# The four-thirds law for the deep grain-boundary tail

A solute that runs down a grain boundary also leaks sideways into the grains. Under the premises below, this competition makes the logarithm of the concentration fall as the four-thirds power of depth in the deep tail. At each **Predict**, work out an answer before reading on.

## 1. Premises

A solid fills the half-space $y>0$. A planar boundary of width $\delta$ runs perpendicular to the surface, between two identical grains. The coordinate $x\ge 0$ is the distance from either wall of the boundary into the adjacent grain. The number of solute atoms per volume in a grain is $c(x,y,t)$, and its value at the wall is $g(y,t)=c(0,y,t)$.

1. Fick's law holds with constant diffusivities, $D$ in the lattice and $D_{gb}$ in the boundary.
2. The concentration in the boundary is uniform across its width and equals $sg$, with a constant segregation factor $s$.
3. The solid is initially free of solute. From $t=0$ a constant source holds $g(0,t)=c_0$.
4. The boundary is isolated: each grain extends to $x\to\infty$, and $c$ vanishes for $x\to\infty$ and for $y\to\infty$.
5. Lattice diffusion is lateral. The term $D\,\partial^2c/\partial y^2$ is dropped, and with it the direct supply from the surface to the grains.
6. Storage in the boundary is dropped from the solute balance.

Premises 1 and 5 give, in each grain,

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}.\tag{1}$$

**Predict.** Which terms enter the solute balance of a short piece of boundary, and where does a factor 2 appear?

Per unit area of its plane, the boundary holds the amount $s\delta g$. Diffusion along it adds $s\delta D_{gb}\,\partial^2g/\partial y^2$ per unit time. Each of its two walls removes the flux $J=-D\,\partial c/\partial x$, taken at $x=0$. Hence

$$s\delta\frac{\partial g}{\partial t}=s\delta D_{gb}\frac{\partial^2g}{\partial y^2}-2J.\tag{2}$$

Premise 6 sets the left side to zero. With the triple product $P=s\delta D_{gb}$, the balance becomes

$$P\frac{\partial^2g}{\partial y^2}=2J.\tag{3}$$

## 2. Solution in the Laplace domain

Define $\tilde c=\int_0^\infty e^{-pt}c\,dt$, and likewise $\tilde g$ and $\tilde J$. All fractional powers are principal values, with the cut on the negative real axis. Because the grains start empty, (1) becomes $p\tilde c=D\,\partial^2\tilde c/\partial x^2$. The solution that vanishes far from the wall is

$$\tilde c=\tilde g\,e^{-x\sqrt{p/D}},\qquad \tilde J=\sqrt{Dp}\;\tilde g.\tag{4}$$

**Predict.** The lateral decay constant is proportional to $p^{1/2}$. Which power of $p$ governs the decay along the boundary?

Inserting (4) into (3) gives $P\,\partial^2\tilde g/\partial y^2=2\sqrt{Dp}\,\tilde g$. The square of the decay constant is proportional to $p^{1/2}$, so the constant itself is proportional to $p^{1/4}$. The source requires $\tilde g=c_0/p$ at $y=0$, and premise 4 removes the growing solution:

$$\tilde g=\frac{c_0}{p}\,e^{-ky},\qquad k=\left(\frac{2\sqrt{Dp}}{P}\right)^{1/2}.\tag{5}$$

## 3. One scaled depth

Introduce the lattice diffusion length $\ell=\sqrt{Dt}$ and the quantities

$$\beta=\frac{s\delta D_{gb}}{2D\sqrt{Dt}},\qquad L=\sqrt{\beta Dt},\qquad w=\frac{y}{L}.\tag{6}$$

Then $L^2=(P/2)\sqrt{t/D}$, so $k^2L^2=(pt)^{1/2}$ and $ky=w\,(pt)^{1/4}$. In the Bromwich inversion integral, substitute $\sigma=pt$ at fixed $t$. For $w>0$ and real $\nu$ define

$$F_\nu(w)=\frac{1}{2\pi i}\int\sigma^{-\nu}\,e^{\varphi(\sigma)}\,d\sigma,\qquad \varphi(\sigma)=\sigma-w\sigma^{1/4},\tag{7}$$

where the path runs upward along a vertical line in the right half-plane. The inverse of (5) is

$$g=c_0F_1(w).\tag{8}$$

Depth and time thus enter $g$ through the single variable $w\propto y\,t^{-1/4}$.

Other quantities follow by multiplying the transform by a power of $\sigma$, which shifts the index $\nu$. A depth derivative brings the factor $-k=-\sigma^{1/4}/L$. A time derivative brings $p=\sigma/t$, and the wall flux brings $\sqrt{Dp}=D\sigma^{1/2}/\ell$. Therefore

$$\begin{aligned}\frac{\partial g}{\partial y}&=-\frac{c_0}{L}F_{3/4}, & \frac{\partial^2g}{\partial y^2}&=\frac{c_0}{L^2}F_{1/2},\\ \frac{\partial g}{\partial t}&=\frac{c_0}{t}F_0, & J&=\frac{Dc_0}{\ell}F_{1/2}.\end{aligned}\tag{9}$$

For parallel boundaries at spacing $d$, each treated as isolated, the mean lattice concentration at depth $y$ is $\bar c=(2/d)\int_0^\infty c\,dx$. Integrating (4) over $x$ brings the factor $\sqrt{D/p}=\ell\sigma^{-1/2}$, so

$$\bar c=\frac{2\ell}{d}\,c_0F_{3/2}(w).\tag{10}$$

## 4. The saddle point

**Predict.** At a stationary point of $\varphi$, the terms $\sigma$ and $w\sigma^{1/4}$ are of the same order. How does $\sigma$ scale with $w$ there?

The balance $\sigma\sim w\sigma^{1/4}$ gives $\sigma\sim w^{4/3}$. To find the coefficient, set $\varphi'=1-(w/4)\sigma^{-3/4}$ to zero. The saddle lies on the positive real axis at $\sigma=\lambda$, with

$$\lambda=\left(\frac w4\right)^{4/3}.\tag{11}$$

Since $w=4\lambda^{3/4}$, the exponent and its curvature there are

$$\varphi(\lambda)=\lambda-4\lambda=-3\lambda,\qquad \varphi''(\lambda)=\frac{3w}{16}\lambda^{-7/4}=\frac{3}{4\lambda}.$$

The curvature is positive, so the saddle is a minimum along the real axis and a maximum along the vertical direction. To prove that it controls the integral, we follow the whole path of steepest descent.

## 5. The path of steepest descent

**Predict.** Which condition on $\varphi$ removes the oscillation of $e^{\varphi}$ along a path through the saddle?

The imaginary part of $\varphi$ must keep its saddle value, zero. Write $\sigma=\lambda\rho e^{i\theta}$ with $-\pi<\theta<\pi$, so that

$$\varphi=\lambda\left(\rho e^{i\theta}-4\rho^{1/4}e^{i\theta/4}\right).$$

The imaginary part vanishes when $\rho\sin\theta=4\rho^{1/4}\sin(\theta/4)$. The branch that crosses the real axis at the saddle is

$$\rho(\theta)=\left[\frac{4\sin(\theta/4)}{\sin\theta}\right]^{4/3},\qquad \rho(0)=1.$$

In the real part, replace $4\rho^{1/4}$ by $\rho\sin\theta/\sin(\theta/4)$ and use the subtraction formula for the sine. This gives $\varphi=-\lambda A(\theta)$, with

$$A(\theta)=\rho(\theta)\,\frac{\sin(3\theta/4)}{\sin(\theta/4)},\qquad A(0)=3.\tag{12}$$

The vertical line may be deformed into this path by Cauchy's theorem, because the integrand is analytic off the cut. On the large arcs that join the two paths, $\operatorname{Re}\sigma$ is bounded above and $\operatorname{Re}\sigma^{1/4}\ge|\sigma|^{1/4}/\sqrt2$. The integrand there decays faster than any power of $|\sigma|$, and the arcs contribute nothing in the limit.

Along the new path $d\sigma/\sigma=(\rho'/\rho+i)\,d\theta$. The real part of $\sigma^{1-\nu}(\rho'/\rho+i)$ is odd in $\theta$ and cancels, while the imaginary part is even. Thus

$$F_\nu=\frac{\lambda^{1-\nu}}{\pi}\int_0^\pi h_\nu(\theta)\,e^{-\lambda A(\theta)}\,d\theta,\tag{13}$$

$$h_\nu=\rho^{1-\nu}\left[\cos\big((1-\nu)\theta\big)+\frac{\rho'}{\rho}\sin\big((1-\nu)\theta\big)\right].$$

For $\nu=1$ the weight is $h_1=1$, and

$$\frac{g}{c_0}=\frac1\pi\int_0^\pi e^{-\lambda A(\theta)}\,d\theta.\tag{14}$$

This holds at every $w>0$. Since $A$ is positive, $g$ decreases with $\lambda$. It therefore falls with depth and rises with time.

**Predict.** What must be true of $A(\theta)$ if the neighbourhood of $\theta=0$ is to dominate (14) at large $\lambda$?

It must have its single lowest value at $\theta=0$. To show this, put $S(z)=\sin z/z$ and rewrite (12) as

$$A=3\,S(\theta/4)^{1/3}\,S(3\theta/4)\,S(\theta)^{-4/3}.$$

Euler's product for the sine gives $\ln S(z)=-\sum_{n\ge1}\zeta(2n)(z/\pi)^{2n}/n$ for $|z|<\pi$, where $\zeta$ is the Riemann zeta function. Hence

$$\ln\frac A3=\sum_{n\ge1}\frac{\zeta(2n)}{n}\left[\frac43-\frac13\left(\frac14\right)^{2n}-\left(\frac34\right)^{2n}\right]\left(\frac\theta\pi\right)^{2n}.$$

The bracket equals $3/4$ at $n=1$ and grows with $n$, so every coefficient is positive. The first two terms are $\theta^2/8+(13/9)(\theta/4)^4$. Exponentiation keeps all coefficients positive, so $A$ increases on $0<\theta<\pi$, and

$$A=3+\frac38\theta^2+\frac{31}{768}\theta^4+\dots\;\ge\;3+\frac38\theta^2.\tag{15}$$

## 6. The four-thirds law

Insert the inequality (15) into (14) and extend the upper limit to infinity. Both steps raise the integral. The Gaussian integral $\int_0^\infty e^{-3\lambda\theta^2/8}d\theta=\sqrt{2\pi/(3\lambda)}$ then gives a bound at every depth:

$$\frac{g}{c_0}\le G(\lambda),\qquad G(\lambda)=\sqrt{\frac{2}{3\pi\lambda}}\;e^{-3\lambda}.\tag{16}$$

**Predict.** Does $g/c_0$ approach this bound as $\lambda$ grows, and in which power of $\lambda$ is the first correction?

The Gaussian has a width of order $\lambda^{-1/2}$, within which the quartic term $\lambda\theta^4$ is of order $1/\lambda$. Laplace's method therefore applies. Expand the quartic factor as $1-31\lambda\theta^4/768$ and average it over the Gaussian, for which $\langle\theta^2\rangle=4/(3\lambda)$ and $\langle\theta^4\rangle=3\langle\theta^2\rangle^2=16/(3\lambda^2)$. The result is

$$\frac{g}{c_0}=G(\lambda)\left[1-\frac{31}{144\lambda}+O(\lambda^{-2})\right].\tag{17}$$

The same method applies to (13), since $h_\nu(0)=1$. Near $\theta=\pi$ the weight grows at most as a power of $1/(\pi-\theta)$, and the exponential suppresses it because $A$ diverges there. So for large $\lambda$

$$F_\nu\simeq\sqrt{\frac{2}{3\pi}}\;\lambda^{1/2-\nu}e^{-3\lambda},\qquad \frac{F_\nu}{F_1}\simeq\lambda^{1-\nu}.\tag{18}$$

In the logarithm of (17), the prefactor contributes a term of order $\ln\lambda$, whose ratio to $3\lambda$ tends to zero. At leading order for large $w$,

$$\boxed{\;\ln\frac{g}{c_0}\simeq-3\left(\frac w4\right)^{4/3}=-\frac34\left(\frac{D\,y^4}{P^2\,t}\right)^{1/3}\;}\tag{19}$$

The second form follows from $(4L)^{4/3}=4(P^2t/D)^{1/3}$. By (10) and (18), $\ln(\bar c/c_0)$ has the same leading term, because the index $\nu$ affects the prefactor and leaves the exponent unchanged.

From (9) and (18), the local slope is

$$-\frac{\partial\ln g}{\partial w}=\frac{F_{3/4}}{F_1}\simeq\left(\frac w4\right)^{1/3}.\tag{20}$$

A plot of $\ln g$ against $y^{4/3}$ therefore approaches the slope $-m$, with $m=3/(4L)^{4/3}$. Solving for $L$ and using $P=2L^2\sqrt{D/t}$ gives the triple product from that limiting slope:

$$P=\frac18\sqrt{\frac Dt}\left(\frac3m\right)^{3/2}.$$

## 7. Why Fisher's linear tail is not the asymptote

Equation (1) is linear, and a unit step of the wall concentration at time $\tau$ produces the profile $\operatorname{erfc}\big[x/(2\sqrt{D(t-\tau)})\big]$. Superposing such steps gives, for $y>0$,

$$c=\int_0^t\frac{\partial g}{\partial\tau}\operatorname{erfc}\frac{x}{2\sqrt{D(t-\tau)}}\,d\tau,\qquad J=\sqrt{\frac D\pi}\int_0^t\frac{\partial g}{\partial\tau}\,\frac{d\tau}{\sqrt{t-\tau}}.\tag{21}$$

Fisher's approximation replaces $t-\tau$ by $t$, as though the wall had held its present concentration from the start. The flux becomes $J_F=Dg/(\sqrt\pi\,\ell)$. Equation (3) then reads $L^2\,\partial^2g/\partial y^2=g/\sqrt\pi$, with the decaying solution

$$g_F=c_0\exp\left(-\pi^{-1/4}w\right).\tag{22}$$

**Predict.** For a given wall concentration, is the leak $J_F$ too large or too small?

It is too small. The derivative $\partial g/\partial\tau$ is positive, and replacing $t-\tau$ by $t$ lowers the kernel of the flux integral. In the tail, (9) and (18) give

$$\frac1g\frac{\partial g}{\partial t}\simeq\frac\lambda t,\qquad \frac{J}{J_F}\simeq\sqrt{\pi\lambda}.$$

The wall concentration at depth has thus built up over a recent interval of order $t/\lambda$. The lateral gradient is correspondingly steep, $g\sqrt\lambda/\ell$ in magnitude, and the leak per unit concentration grows with depth.

Fisher's logarithmic slope is constant, whereas the slope (20) grows without limit. Moreover, (16) gives

$$\frac{g}{g_F}\le\sqrt{\frac{2}{3\pi\lambda}}\,\exp\left(-3\lambda+4\pi^{-1/4}\lambda^{3/4}\right)\longrightarrow0.$$

The same argument holds with any other constant in place of $\pi^{-1/4}$. No tail with $\ln g$ linear in $y$ is an asymptote of this model.

## 8. The dropped terms and a back face

**Predict.** Premises 5 and 6 each dropped a term. Which of the two gains weight as the depth increases?

Evaluate each on the solution found, relative to a term that was kept. At the wall, (1) gives $\partial^2c/\partial x^2=(1/D)\,\partial g/\partial t$. With (9) and (18), the ratio of longitudinal to lateral lattice diffusion there is

$$\frac{\partial^2g/\partial y^2}{(1/D)\,\partial g/\partial t}=\frac{F_{1/2}}{\beta F_0}\simeq\frac{1}{\beta\sqrt\lambda}\equiv\varepsilon_l.$$

With $\kappa=s\delta/(2\ell)$, the ratio of storage to transport in (2) is

$$\frac{\partial g/\partial t}{D_{gb}\,\partial^2g/\partial y^2}=\kappa\frac{F_0}{F_{1/2}}\simeq\kappa\sqrt\lambda\equiv\varepsilon_s.$$

Storage is the term that gains weight. Keeping it in (2) replaces $w\sigma^{1/4}$ in (7) by $w(\sigma^{1/2}+\kappa\sigma)^{1/2}$. Because $\varphi$ is stationary at the saddle, the first-order change of the saddle exponent is the change of this expression at $\sigma=\lambda$. The exponent $-3\lambda$ shifts by $-2\kappa\lambda^{3/2}=-2\lambda\varepsilon_s$.

For premise 4, the first integral in (21) gives $c\le g\operatorname{erfc}(x/2\ell)$, again because $g$ rises with time. At the grain centre, $x=d/2$, one boundary supplies at most the fraction $\operatorname{erfc}(d/4\ell)$ of its wall concentration. The large-$w$ limit and premises 4 to 6 are thus consistent when

$$\lambda\gg1,\qquad \beta\sqrt\lambda\gg1,\qquad \kappa\sqrt\lambda\ll1,\qquad d\gg4\ell.$$

**Predict.** Suppose the solid ends at an impermeable face at $y=H$. Does the exponent at that face change?

The condition at infinite depth is replaced by $\partial g/\partial y=0$ at $y=H$, and (5) becomes $\tilde g=(c_0/p)\cosh[k(H-y)]/\cosh(kH)$. Since $\operatorname{Re}k>0$, we may expand $1/\cosh(kH)=2(e^{-kH}-e^{-3kH}+\dots)$ and invert term by term:

$$\frac{g(H,t)}{c_0}=2\left[F_1(H/L)-F_1(3H/L)+\dots\right].\tag{23}$$

The terms alternate and decrease, so stopping after the first leaves an error below $2F_1(3H/L)$. In the deep tail the face doubles the concentration and leaves the exponent (19) unchanged.

## 9. Illustration: a model of Cu in a Ta barrier

Take a model barrier standing for 400 nm of Ta under a constant Cu source, annealed at 850 K for 10000 s. Its parameters at this temperature are assumed round values, so the results belong to the model and not to real Ta:

- lattice diffusivity $D$ = 10⁻²⁰ m²/s;
- boundary diffusivity $D_{gb}$ = 5 × 10⁻¹⁸ m²/s;
- boundary width $\delta$ = 0.5 nm and segregation factor $s$ = 1;
- boundary spacing $d$ = 100 nm.

These give $\ell$ = 10 nm and, from (6), $\beta$ = 12.5 and $L$ = 35.4 nm. At the depth of the film thickness, $w$ = 11.3 and $\lambda$ = 4, so the leading exponent (19) is −12.

**Predict.** Compare this exponent with Fisher's, $-\pi^{-1/4}w$, and allow for the prefactor in (16). By how many powers of ten do the two concentrations differ?

The table gives the half-space values of $g/c_0$, with (14) evaluated by numerical quadrature.

| $y$ (nm) | $w$ | $\lambda$ | Integral (14) | Saddle form $G$ (16) | Fisher (22) |
|---|---|---|---|---|---|
| 100 | 2.83 | 0.630 | 0.0699 | 0.0877 | 0.119 |
| 200 | 5.66 | 1.59 | 0.00280 | 0.00312 | 0.0143 |
| 300 | 8.49 | 2.73 | 7.32 × 10⁻⁵ | 7.84 × 10⁻⁵ | 0.00171 |
| 400 | 11.3 | 4 | 1.35 × 10⁻⁶ | 1.42 × 10⁻⁶ | 2.04 × 10⁻⁴ |

The saddle form lies above the integral in every row, as (16) requires, and their ratio falls toward 1 with depth. In the last row the integral is 4.8% below $G$, against 5.4% from the first correction in (17). Fisher's value there is too high by a factor of 151, about two powers of ten.

The wall concentration $g/c_0$ in the half-space is plotted on a logarithmic axis against depth, at $t$ = 10000 s and $L$ = 35.4 nm. Fisher's approximation (22) is a straight line, while the integral (14) bends downward and falls ever further below it. The saddle form $G$ lies visibly above the integral near the surface and closes in on it as the depth grows.

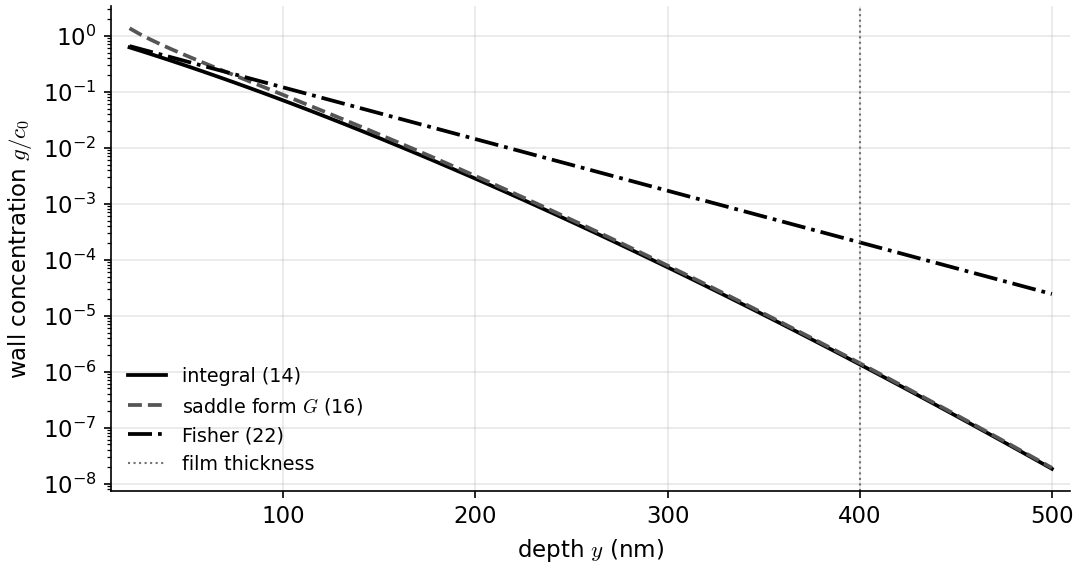

At this depth the ratios of dropped to kept terms are $\varepsilon_l$ = 0.040 and $\varepsilon_s$ = 0.050. Restoring storage would shift the exponent −12 by −0.40 at first order. The grain-centre fraction is at most 4.1 × 10⁻⁴.

Under premises 1 to 6, equations (10) and (13) give a mean lattice concentration $\bar c/c_0$ = 1.19 × 10⁻⁷ at the depth of 400 nm. If the model barrier ends there at an impermeable face, (23) gives a wall concentration $g/c_0$ = 2.70 × 10⁻⁶ at that face, with a truncation error that (16) bounds by 6.3 × 10⁻²⁴.